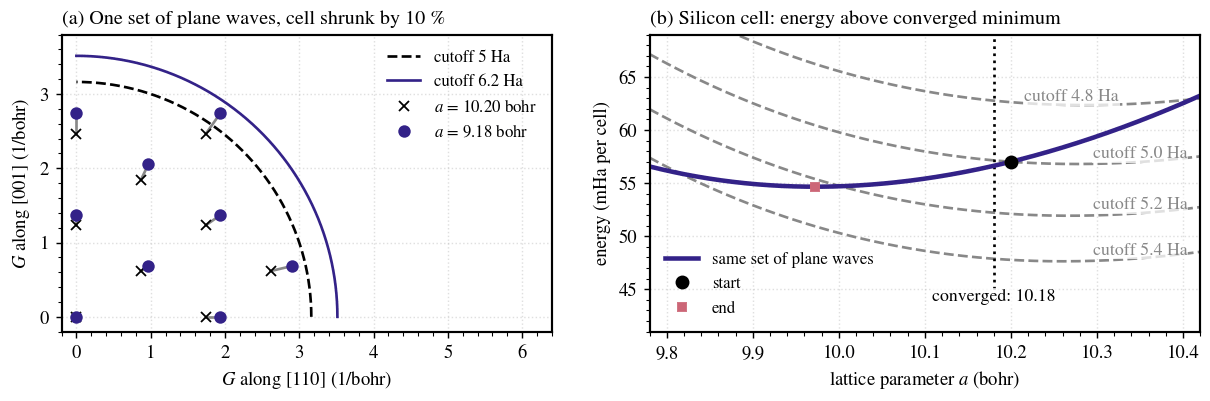

**Figure 1. A silicon cell relaxed with a fixed set of plane waves.** (a) Some reciprocal lattice vectors $\mathbf G$ in the plane spanned by [110] and [001], before (crosses) and after (discs) the lattice parameter $a$ is reduced by 10 %, a much larger change than in the relaxation itself. Grey lines join the two positions of each vector. The arcs mark the kinetic-energy cutoff of the set before (dashed) and after (solid) the change. (b) Energy per two-atom cell above the minimum of the converged energy curve. Grey dashed curves: plane waves selected afresh at each $a$ with the cutoff given. Solid curve: the set selected at 5 Ha and $a=10.20$ bohr, kept throughout. Dotted line: equilibrium $a$ from the converged reference (cutoff 16 Ha). The curves are a smooth model, an equation of state plus a basis error varying as powers of cutoff and volume, with parameters based on self-consistent calculations (local-density approximation, norm-conserving pseudopotential, two inequivalent $\mathbf k$ points). The small steps that arise as plane waves enter in shells are smoothed out.

We follow one silicon cell through a variable-cell relaxation at a cutoff of 5 Ha. It starts at the black dot in Fig. 1b, only 0.02 bohr from the converged lattice parameter, so almost no force should act on it. Yet the solid curve climbs through the dot by about 4 mHa between 10.10 and 10.30 bohr, a slope of 0.020 Ha/bohr. The cell volume is $\Omega=265.3$ bohr³, and $d\Omega/da=3\Omega/a=78.0$ bohr². The pressure is therefore $P=-dE/d\Omega\approx-0.020/78.0=-2.6\times10^{-4}$ Ha/bohr³, or about $-7.5$ GPa. The analytic stress formula gives the same value, while the converged calculation gives $-0.5$ GPa for this cell. The origin of the difference can be seen at the dot itself, where the 5.0 Ha dashed curve crosses the solid one with a slope of the opposite sign. At this point both curves describe the same cell and the same plane waves. They differ in what happens to the waves when the cell changes size. During the relaxation the set is kept, and every $\mathbf G$ grows as $1/a$ (Fig. 1a). The waves become shorter and resolve the orbitals more finely, so compression is rewarded with a better basis. In atomic units the kinetic energy of a wave with $\mathbf k=0$ is $G^2/2$, and the cutoff of the kept set rises as $E_c=5\,\mathrm{Ha}\times(10.20\,\mathrm{bohr}/a)^2$. This relation fixes where the solid curve must cross the dashed curves of higher cutoff: at $10.20\sqrt{5/5.2}=10.00$ bohr for 5.2 Ha and at $10.20\sqrt{5/5.4}=9.81$ bohr for 5.4 Ha. The crossings in Fig. 1b lie at these positions. The cell passes the first and comes to rest at the square, well before the second, so it has in effect acquired a cutoff of about 5.2 Ha. The distance from the square to the dotted line is the error in the lattice parameter, about 2 %.

The price of this descent appears when the calculation is restarted at the nominal cutoff. The program then selects the plane waves anew, and those that have moved beyond 5 Ha are discarded. Figure 1a shows such a loss for the exaggerated compression: exactly one of the discs lies outside the dashed arc, and half the sum of its squared coordinates gives about 5.6 Ha, although its cross started inside. In Fig. 1b the restart lifts the cell vertically from the square to the 5.0 Ha curve. This jump is more than twice the energy gained on the way from dot to square, so the relaxed cell ends above the cell it started from when both are described at the same cutoff. The relaxation has found a true minimum of the solid curve, but the gain came from the basis and outweighed a rise in energy at constant cutoff. Nor does the restart send the cell back. The new set is again kept while the cell changes, compression is again rewarded, and repeated restarts settle about 0.01 bohr further from the converged value. Selecting the waves afresh at every lattice parameter removes this reward, but not the whole error. The minimum of the 5.0 Ha dashed curve lies to the right of the dotted line, because at constant cutoff the energy still missing from the basis grows as the cell is compressed. The two errors thus push the cell in opposite directions, and at 5 Ha the reward for compression is the stronger. Raising the cutoff reduces both: at 7 Ha the pressure error in the starting cell has fallen from $-7.0$ to $-4.2$ GPa. That is still too large for a reliable lattice parameter: with a bulk modulus $B=99$ GPa, the linear estimate $\delta P/(3B)$, where $\delta P$ is the pressure error, leaves the cell about 1.4 % too small.